Combining loss of a reciprocal Y-branch

A Y-branch that joins N single-mode arms into one single-mode stem obeys

T₁ + T₂ + … + T_N ≤ 1,

where Tⱼ is the fraction of the power sent into arm j alone that leaves through the stem. A mirror-symmetric two-arm branch therefore delivers at most half the power of one arm to the stem. An asymmetric branch can deliver more than half from one arm, and the bound then forces it to deliver less than half from the other. The derivation starts from Maxwell's equations at one frequency and ends with a 70:30 silicon Y-branch.

1. Premises and conventions

Fields vary as exp(−iωt), and E and H are peak phasors. The stem is port 0 and the arms are ports 1 to N. The following is assumed.

(a) The device is linear and time-invariant. Its permeability is μ₀ and its permittivity tensor ε is symmetric, εᵀ = ε.

(b) The device is passive: the time-averaged power absorbed inside it is not negative.

(c) Each port is a uniform, lossless, isotropic waveguide with one guided mode at frequency ω, counting both polarisations. At the port planes the guided mode is the whole field, and the planes of different ports do not overlap.

(d) Outside the port planes the device is enclosed by a perfectly conducting wall. In front of the wall lies a passive absorber, also with symmetric permittivity, which takes up radiated light. Radiation thus counts as absorbed power.

(e) No light enters except through the ports, and the incoming amplitudes determine the outgoing ones.

At port n let eₙ and hₙ be the transverse mode fields of the wave travelling into the device. For a guide of type (c) both can be chosen real, and the wave travelling outwards has the transverse fields eₙ and −hₙ. With incoming amplitude aₙ and outgoing amplitude bₙ the transverse fields are

E = (aₙ + bₙ) eₙ,  H = (aₙ − bₙ) hₙ.

The normalisation is ½ ∫ (eₙ × hₙ)·n dA = 1, where the unit vector n points into the device. Amplitudes then have the unit √W. Linearity and premise (e) give b = S a, with a scattering matrix S of N + 1 rows and columns. The element Sₘₙ is the amplitude leaving port m per unit amplitude entering port n. The combining transmission of arm j is

Tⱼ = |S₀ⱼ|².

2. Power balance

The power entering through port n is

½ Re ∫ (E × H*)·n dA = Re[(aₙ + bₙ)(aₙ − bₙ)*] = |aₙ|² − |bₙ|².

The last step holds because the cross terms bₙaₙ* − aₙbₙ* are a number minus its complex conjugate, which is imaginary. No power crosses the conducting wall, since the tangential E vanishes there. The net power entering through the ports therefore equals the absorbed power, and premise (b) gives

Σₙ |bₙ|² ≤ Σₙ |aₙ|² for every input a.  (A)

3. The sum bound

Inequality (A) holds for every input, so an input may be chosen that exposes the stem row of S. Take

aₙ = s S₀ₙ*, with s = 1 √W and n = 0, 1, …, N.

Define ρ = Σₙ |S₀ₙ|², the sum running over all ports including the stem. The incoming power is s²ρ. The amplitude leaving through the stem is

b₀ = Σₙ S₀ₙ aₙ = s ρ.

The stem thus carries away the power s²ρ². This is one of the nonnegative terms on the left of (A), so

s²ρ² ≤ s²ρ.

If ρ > 0, division by s²ρ gives ρ ≤ 1. If ρ = 0, the same bound holds at once. Separating the stem's own reflection |S₀₀|² from the sum leaves

Σⱼ Tⱼ ≤ 1 − |S₀₀|² ≤ 1, with j = 1, …, N.  (B)

This step used linearity and passivity, but not the symmetry of ε. The sum bound on combining therefore does not rest on reciprocity. Reciprocity enters next, where it ties the combining transmissions to the splitting ratio.

4. Reciprocity links splitting and combining

Let (E, H) and (E′, H′) be two fields of the same device at the same frequency, with port amplitudes a, b and a′, b′. Maxwell's equations read ∇×E = iωμ₀H and ∇×H = −iωεE, and likewise for the primed fields. Hence

∇·(E × H′) = iωμ₀ H′·H + iω E·εE′,
∇·(E′ × H) = iωμ₀ H·H′ + iω E′·εE.

For symmetric ε the right-hand sides are equal, so

∇·(E × H′ − E′ × H) = 0.

Integrate this over the device. The conducting wall contributes nothing, because the tangential parts of E and E′ vanish on it. The port planes contribute

2 Σₙ [(aₙ + bₙ)(a′ₙ − b′ₙ) − (a′ₙ + b′ₙ)(aₙ − bₙ)] = 4 Σₙ (bₙa′ₙ − aₙb′ₙ) = 0.

Insert b = S a and b′ = S a′. The result is aᵀSᵀa′ = aᵀS a′ for all a and a′, which requires

Sᵀ = S, and in particular S₀ⱼ = Sⱼ₀.  (C)

The fraction of power that arm j delivers to the stem equals the fraction that the stem delivers to arm j. A measurement of the device as a splitter therefore fixes each Tⱼ of the combiner.

5. Symmetric and asymmetric branches

Consider a two-arm branch with a mirror plane that exchanges the arms. The mirror image of any solution is again a solution. The stem has one guided mode, so the mirror turns this mode into itself up to a sign. With the mode fields of the two arms chosen as mirror images, S₀₁ = ±S₀₂ and T₁ = T₂. Bound (B) becomes 2T₁ ≤ 1, that is,

T₁ = T₂ ≤ 1/2.

More generally, if N arms have equal transmissions, each transmission is at most 1/N.

For an asymmetric branch, define the total T = T₁ + T₂ and the splitting fractions f₁ = T₁/T and f₂ = T₂/T, with f₁ + f₂ = 1. By (C), f₁:f₂ is the power ratio in the arms when light enters through the stem, and T is the total fraction that reaches the arms. Then

Tⱼ = fⱼ T, with T ≤ 1.  (D)

Express the losses in decibels as Lⱼ = −10 log₁₀ Tⱼ, and let Lₓ = −10 log₁₀ T be the excess loss of the splitter. Equation (D) becomes

Lⱼ = −10 log₁₀ fⱼ + Lₓ, with Lₓ ≥ 0.  (E)

The first term follows from the splitting ratio. Reducing the excess loss to zero leaves that term in place.

6. Both arms fed together

The single-arm loss does not mean that the same fraction is lost when both arms carry coherent light. Write t₁ = S₀₁ and t₂ = S₀₂. With no light entering through the stem, the stem output is

b₀ = t₁a₁ + t₂a₂.

Introduce two normalised, mutually orthogonal arm inputs:

u = (t₁*, t₂*)/√T,  v = (−t₂, t₁)/√T.

Direct substitution shows that u gives b₀ = √T and v gives b₀ = 0. Every arm input is a sum of a part along u and a part along v. The stem receives the fraction T of the power in the u part and nothing from the v part.

Light in arm 1 alone has the fraction |t₁|²/T = f₁ of its power along u and f₂ along v. Its transmission is therefore f₁T, in agreement with (D). The combining loss beyond the excess loss is the share of the input that lies along v.

Now let the arms carry the powers P₁ and P₂, and let φ be the phase of t₁a₁ relative to t₂a₂. The stem power is

P₀ = |t₁a₁ + t₂a₂|² = T₁P₁ + T₂P₂ + 2 √(T₁T₂P₁P₂) cos φ.  (F)

The Cauchy–Schwarz inequality gives P₀ ≤ T (P₁ + P₂). Equality holds when the input is proportional to u, which means P₁:P₂ = f₁:f₂ and φ = 0. The best combining input thus has the same power ratio as the splitter output.

If φ is uniformly distributed, the cosine averages to zero and the mean stem power is T₁P₁ + T₂P₂. Mutually incoherent inputs therefore combine with their single-arm transmissions, and the mean output cannot exceed the larger Tⱼ times the total input power.

7. Where the missing power goes

With arm 1 fed alone, the power balance per unit input is

1 = T₁ + |S₁₁|² + |S₂₁|² + A₁.

The terms after T₁ are reflection into arm 1, transfer into arm 2 and absorption, which includes radiation. Bound (B) limits T₁ but does not fix how the rest is divided. Two limiting models show the range.

Model 1, matched arms: S₁₁ = S₂₂ = S₁₂ = S₂₁ = 0. The balance then gives A₁ = 1 − T₁ and, for the other arm, A₂ = 1 − T₂. All the missing power is radiated or absorbed.

Model 2, no absorption or radiation, and a matched stem: S₀₀ = 0. Equality now holds in (A) for every input, so S is unitary and T = 1. Shift the arm reference planes so that t₁ = √f₁ and t₂ = √f₂ are real and positive. Orthogonality of the stem column to each arm column requires

t₁S₁ⱼ + t₂S₂ⱼ = 0 for j = 1, 2.

Together with S₁₂ = S₂₁ this gives

S₁₁ = q f₂,  S₁₂ = S₂₁ = −q √(f₁f₂),  S₂₂ = q f₁.

The unit length of the first arm column requires f₁ + |q|²f₂(f₂ + f₁) = 1, hence |q| = 1 for f₂ > 0. Light fed into arm 1 is divided into f₁ to the stem, f₂² back into arm 1 and f₁f₂ into arm 2. These fractions add up to 1. With both splitting fractions nonzero, the arm reflections are nonzero too, so this three-port cannot be lossless and matched at every port.

8. Why the stem must be single-mode

Suppose the stem carries M guided modes instead of one. The argument of section 3 applies to the row of S for each stem mode separately. Adding the M inequalities shows that the total stem transmissions, summed over the arms, are at most M. For two arms and M = 2 this allows full transmission from each arm. The scattering from arms to stem modes

b₊ = (a₁ + a₂)/√2,  b₋ = (a₁ − a₂)/√2

reaches this limit, because |b₊|² + |b₋|² = |a₁|² + |a₂|². In the single-mode stem the second output is missing, and its power must leave by another route. This is the v part of section 6.

9. Numerical illustration: a 70:30 silicon Y-branch

Take a model silicon Y-branch that sends 70 % of its total arm output into arm 1 and 30 % into arm 2 when fed from the stem. Its excess loss is assumed to be 0.2 dB, and its arms are assumed to be matched as in model 1, with S₀₀ = 0. The input power is 1 mW in each case below.

The excess loss gives T = 10^(−Lₓ/10) = 0.9550. Equations (D) and (E) then give the single-arm results.

Arm 1 fed alone:
stem power 0.668 mW
combining loss 1.75 dB
radiated or absorbed power 0.332 mW

Arm 2 fed alone:
stem power 0.286 mW
combining loss 5.43 dB
radiated or absorbed power 0.714 mW

The two transmissions add up to 0.9550, which satisfies (B).

Now divide the same total input power between the arms in the ratio 70:30. For φ = 0, equation (F) gives a stem power of 0.955 mW, so the loss is reduced to the excess loss of 0.2 dB. For φ = π the stem power is 0.153 mW. In this model the device that loses 5.43 dB from arm 2 alone thus loses 0.2 dB when both arms carry the matched coherent input.

Equation (E) gives the single-arm losses for any splitting fraction f₁, plotted here with f₂ = 1 − f₁ and the excess loss held at 0.2 dB. The two curves cross at f₁ = 1/2, where each arm alone loses 3.21 dB, and away from this point one arm gains only while the other loses. The horizontal line is the loss for the coherent input matched to each splitting ratio, which stays at the excess loss.

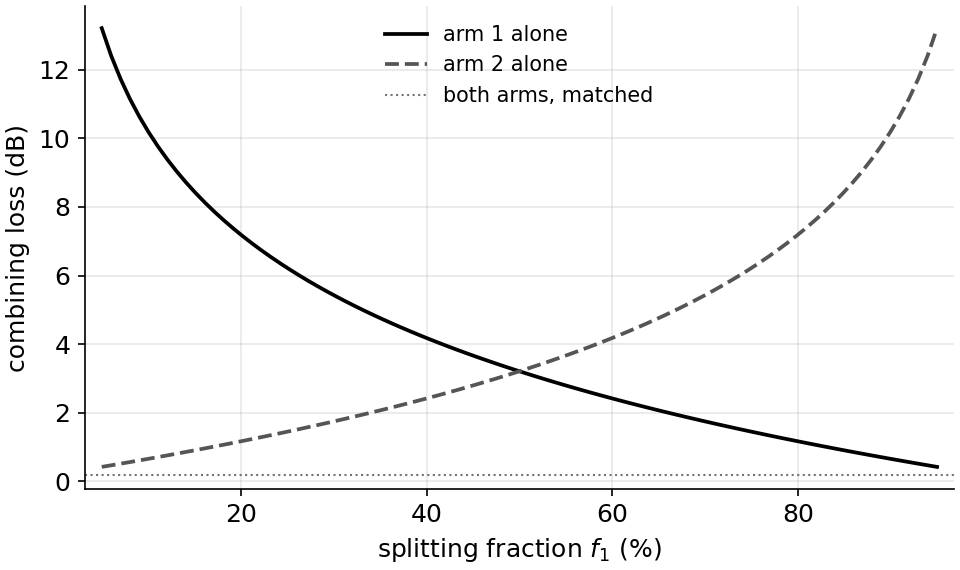

